# Growth rate from the reflectance fringe period

**Result to derive.** A transparent film of index $n$ grows at constant rate $G$. Light of vacuum wavelength $\lambda$ arrives at external angle $a$ from the surface normal. The reflectance repeats with period $P$, and

$$G=\frac{\lambda}{2P\sqrt{n^2-\sin^2 a}} .$$

## 1. Premises and conventions

1. Layers are planar, homogeneous, isotropic and nonmagnetic. Medium 0 is the gas, with index 1. Medium 1 is the film, with real index $n>1$. Medium 2 is the substrate, filling the half-space below the film.
2. Permittivities are relative: $\varepsilon_0=1$, $\varepsilon_1=n^2$, and $\varepsilon_2$ may be complex with $\mathrm{Re}\,\varepsilon_2>1$ and $\mathrm{Im}\,\varepsilon_2\ge 0$.
3. The light is a monochromatic plane wave, polarised either s (electric field normal to the plane of incidence) or p (magnetic field normal to it), with $0\le a<90^\circ$. Fields vary as $e^{-i\omega t}$.
4. The thickness is $d(t)=d_0+Gt$ with $G>0$. Temperature, composition and all indices stay constant.
5. Growth is quasi-static: at each time the reflectance is that of a film at rest with thickness $d(t)$.
6. The period $P$ is the smallest positive time after which the reflectance signal repeats. It runs from one maximum to the next maximum, not from a maximum to a minimum.

Take $z$ along the normal into the solid, with $z=0$ at the film surface and $z=d$ at the substrate interface. The surface moves toward the source during growth. Attaching the origin to it multiplies the reflected amplitude by a phase factor of modulus 1, so the reflectance is unchanged.

## 2. Normal wavenumbers

The interfaces are invariant under translation along $x$. The boundary conditions must hold at every $x$, so all layers share the tangential wavenumber of the incident wave:

$$k_x=\frac{2\pi}{\lambda}\sin a .$$

In layer $j$ the wave equation requires

$$k_x^2+k_{z,j}^2=\varepsilon_j\left(\frac{2\pi}{\lambda}\right)^2 .$$

Hence

$$k_{z,j}=\frac{2\pi}{\lambda}w_j,\qquad w_j=\sqrt{\varepsilon_j-\sin^2 a}.$$

The root with positive real part is taken. For the three media:

- Gas: $w_0=\cos a>0$.
- Film: $w_1=\sqrt{n^2-\sin^2 a}$, real and positive because $n>1$. Write $w\equiv w_1$.
- Substrate: $w_2^2$ has positive real part and non-negative imaginary part. Its root with $\mathrm{Re}\,w_2>0$ therefore has $\mathrm{Im}\,w_2\ge0$. The transmitted wave travels into the substrate and does not grow with depth.

With the internal angle $a_1$ defined by Snell's law, $\sin a=n\sin a_1$, the film value is also $w=n\cos a_1$.

## 3. Reflected amplitude by boundary matching

Let $F$ be the field component normal to the plane of incidence: $F=E_y$ for s, $F=H_y$ for p. Tangential $E$ and $H$ are continuous. Maxwell's curl equations turn this into continuity of two quantities:

- for s: $F$ and $\partial_z F$;
- for p: $F$ and $\varepsilon^{-1}\partial_z F$.

Both cases are covered by one symbol:

$$q_j=w_j\ \text{(s)},\qquad q_j=w_j/\varepsilon_j\ \text{(p)}.$$

Leave out the common factor $e^{ik_xx-i\omega t}$ and set the incident amplitude to 1:

$$F=\begin{cases}e^{ik_{z,0}z}+r\,e^{-ik_{z,0}z}, & z<0\\ A\,e^{ik_{z,1}z}+B\,e^{-ik_{z,1}z}, & 0<z<d\\ C\,e^{ik_{z,2}(z-d)}, & z>d\end{cases}$$

Define the one-way phase $\beta=k_{z,1}d=2\pi wd/\lambda$. Matching gives

$$1+r=A+B,\qquad q_0(1-r)=q_1(A-B),$$

$$Ae^{i\beta}+Be^{-i\beta}=C,\qquad q_1\left(Ae^{i\beta}-Be^{-i\beta}\right)=q_2C .$$

**Lower interface.** Eliminate $C$ from the second pair:

$$(q_1-q_2)Ae^{i\beta}=(q_1+q_2)Be^{-i\beta}.$$

Therefore

$$\frac BA=r_{12}e^{2i\beta}\equiv\rho,\qquad r_{12}=\frac{q_1-q_2}{q_1+q_2}.$$

**Upper interface.** Divide the two equations of the first pair:

$$\frac{q_0(1-r)}{1+r}=\frac{q_1(1-\rho)}{1+\rho}.$$

Solve for $r$:

$$r=\frac{(q_0-q_1)+(q_0+q_1)\rho}{(q_0+q_1)+(q_0-q_1)\rho}.$$

Divide numerator and denominator by $q_0+q_1$, and define $r_{01}=(q_0-q_1)/(q_0+q_1)$:

$$\boxed{\,r=\frac{r_{01}+r_{12}e^{2i\beta}}{1+r_{01}r_{12}e^{2i\beta}}\,}$$

The thickness enters through $e^{2i\beta}$ alone, since neither $r_{01}$ nor $r_{12}$ contains $d$.

### Reading the amplitude as a sum of beams

A beam entering the film and leaving it again acquires the transmission product

$$t_{01}t_{10}=\frac{4q_0q_1}{(q_0+q_1)^2}=1-r_{01}^2 .$$

Reflection at the upper interface from inside has coefficient $-r_{01}$. The beams add to

$$r=r_{01}+(1-r_{01}^2)\rho\sum_{m=0}^{\infty}(-r_{01}\rho)^m
=r_{01}+\frac{(1-r_{01}^2)\rho}{1+r_{01}\rho}
=\frac{r_{01}+\rho}{1+r_{01}\rho}.$$

The series converges because $|r_{01}\rho|<1$, as section 4 shows. Multiple reflections are thus included in full.

### Geometric check of the phase

The beam that crosses the film twice has optical path $2nd/\cos a_1$. It emerges displaced sideways by $2d\tan a_1$. Up to the common wavefront, the directly reflected beam covers an extra path $2d\tan a_1\sin a$ in the gas. The difference is

$$\frac{2nd}{\cos a_1}-2d\tan a_1\sin a
=\frac{2nd(1-\sin^2a_1)}{\cos a_1}=2nd\cos a_1=2wd .$$

Multiplication by $2\pi/\lambda$ gives $2\beta$, in agreement with the boundary matching.

## 4. Reflectance as a function of thickness

Incident and reflected waves travel in the same medium at the same angle to the normal, so the reflectance is $R=|r|^2$.

The coefficient $r_{01}$ is real. Write $r_{12}=s\,e^{i\varphi}$ with $s=|r_{12}|$, and let

$$\theta=2\beta+\varphi .$$

Then

$$R=\frac{r_{01}^2+s^2+2r_{01}s\cos\theta}{1+r_{01}^2s^2+2r_{01}s\cos\theta}.$$

**Bounds on the coefficients.** Both $q_0$ and $q_1$ are positive, so $|r_{01}|<1$. For the lower interface,

$$|q_1+q_2|^2-|q_1-q_2|^2=4q_1\,\mathrm{Re}\,q_2 .$$

For s, $\mathrm{Re}\,q_2=\mathrm{Re}\,w_2>0$. For p,

$$\mathrm{Re}\,q_2=\frac{\mathrm{Re}\,w_2\,\mathrm{Re}\,\varepsilon_2+\mathrm{Im}\,w_2\,\mathrm{Im}\,\varepsilon_2}{|\varepsilon_2|^2}>0 .$$

Hence $s<1$ in both cases. The denominator of $R$ is at least $(1-|r_{01}|s)^2>0$.

**Monotonic dependence.** Put $c=\cos\theta$ and differentiate:

$$\frac{dR}{dc}=\frac{2r_{01}s\,(1-r_{01}^2)(1-s^2)}{(1+r_{01}^2s^2+2r_{01}sc)^2}.$$

If $r_{01}\ne0$ and $s\ne0$, this derivative has one fixed sign on $-1\le c\le1$. Distinct values of $\cos\theta$ then give distinct values of $R$.

**Conditions for fringes.**

- $s\neq0$ requires $q_1\ne q_2$: film and substrate must differ optically.
- For s, $r_{01}\ne0$ holds because $n>1$ implies $w>\cos a$.
- For p, $r_{01}=0$ means $n^4\cos^2a=n^2-\sin^2a$. This rearranges to $(n^2-1)(n^2\cos^2a-\sin^2a)=0$, hence $\tan a=n$. That Brewster angle must be avoided.

**Fringe depth.** The extremes of $R$ lie at $\cos\theta=\pm1$. Their difference is

$$\Delta R=\frac{4|r_{01}|s\,(1-r_{01}^2)(1-s^2)}{(1-r_{01}^2s^2)^2}.$$

The depth depends on polarisation and substrate. The next section shows that the period does not.

## 5. From thickness period to growth rate

Insert $d(t)=d_0+Gt$:

$$\theta(t)=\theta_0+\frac{4\pi w}{\lambda}Gt,\qquad \theta_0=\frac{4\pi wd_0}{\lambda}+\varphi .$$

Because $R$ is a one-to-one function of $\cos\theta$, the condition $R(t+T)=R(t)$ for all $t$ is equivalent to $\cos\theta(t+T)=\cos\theta(t)$ for all $t$. This requires

$$\frac{4\pi w}{\lambda}GT=2\pi m,\qquad m\ \text{integer}.$$

The smallest positive $T$ has $m=1$ and is the period $P$:

$$P=\frac{\lambda}{2Gw}.$$

The thickness grown during one fringe is

$$\Delta d=GP=\frac{\lambda}{2\sqrt{n^2-\sin^2a}},$$

and therefore

$$\boxed{\,G=\frac{\lambda}{2P\sqrt{n^2-\sin^2a}}\,}$$

The initial thickness $d_0$ and the substrate phase $\varphi$ shift the fringes in time and drop out of $P$. At $a=0$ the result becomes $G=\lambda/(2nP)$.

## 6. Consequences for evaluation

**Several fringes.** If $m$ complete periods take a time $T_m$, then $P=T_m/m$ and

$$G=\frac{m\lambda}{2T_mw}.$$

If each of the two end times is wrong by at most $\delta t$, then $P$ is wrong by at most $2\delta t/m$.

**Input errors.** The logarithmic differential of the result is

$$\frac{dG}{G}=\frac{d\lambda}{\lambda}-\frac{dP}{P}-\frac{n\,dn}{n^2-\sin^2a}+\frac{\sin a\cos a}{n^2-\sin^2a}\,da ,$$

with $da$ in radians. An index set too high gives a rate that is too low. An angle set too high gives a rate that is too high.

**Eliminating the index.** Let two beams of the same wavelength, at angles $a_1'<a_2'$, record periods $P_1$ and $P_2$ on the same growing film. Each obeys

$$\frac{\lambda^2}{4G^2P_i^2}=n^2-\sin^2a_i' .$$

Subtracting the two equations removes $n$:

$$G=\frac{\lambda}{2}\sqrt{\frac{P_1^{-2}-P_2^{-2}}{\sin^2a_2'-\sin^2a_1'}} .$$

The larger angle has the smaller $w$ and hence the longer period, so the root is real.

## 7. Numerical illustration

Consider a model of an AlGaAs film with 30 percent Al growing on GaAs. The indices at growth temperature are assumed, so the results belong to this model. The fringe period is a made-up reading.

| Quantity | Value | Status |
|---|---|---|
| vacuum wavelength $\lambda$ | 950 nm | given |
| external angle $a$ | 70° | given |
| fringe period $P$ | 290 s | given |
| film index $n$ | 3.4 | assumed |
| substrate index, real part | 3.65 | assumed |
| substrate index, imaginary part | 0.05 | assumed |

**Normal factor.** $w=\sqrt{n^2-\sin^2a}=$ 3.268. The internal angle is 16.0°.

**Thickness per fringe.** $\Delta d=\lambda/(2w)=$ 145.4 nm.

**Growth rate.** $G=\Delta d/P=$ 0.501 nm/s, or 1.80 µm per hour.

**Effect of the angle.** Using $\lambda/(2nP)$ at this oblique incidence would give 0.482 nm/s, which is too low by 3.90 percent.

**Effect of the index.** For an assumed index error of +0.05, the differential in section 6 gives a rate change of −1.59 percent. For an assumed angle error of +1°, it gives +0.053 percent. In this model the index error has the larger effect.

**Fringe depth.** The formula for $\Delta R$ gives 4.33 percentage points of reflectance for s and 1.26 for p. The p fringes are shallower here. The p coefficient $r_{01}$ vanishes at the Brewster angle, 73.6° for the assumed film index. Both polarisations have the same period and yield the same growth rate, $G=$ 0.501 nm/s.

Do the s and p fringes keep the same period although their depths differ? The plot shows the calculated change of reflectance from its value at $t=0$ for a film growing from zero thickness, with $\lambda=$ 950 nm, $a=$ 70°, $G=$ 0.501 nm/s and the assumed indices of the table held fixed. Both curves return to their starting value after each period $P=$ 290 s, while the s fringes are clearly deeper than the p fringes.

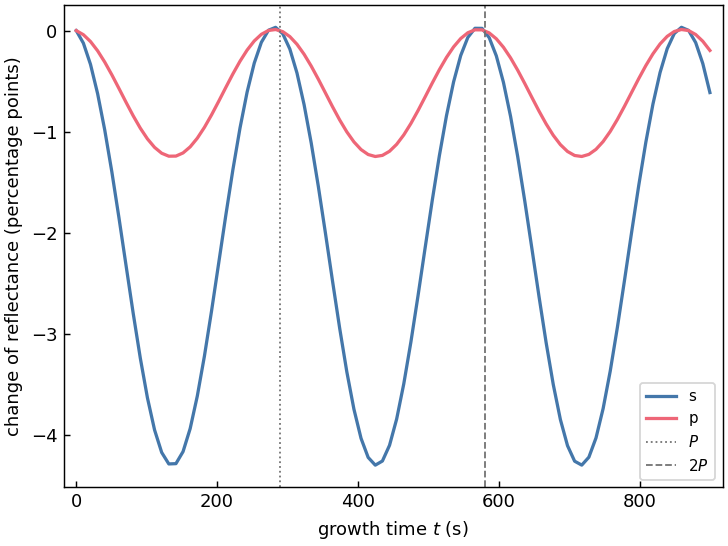

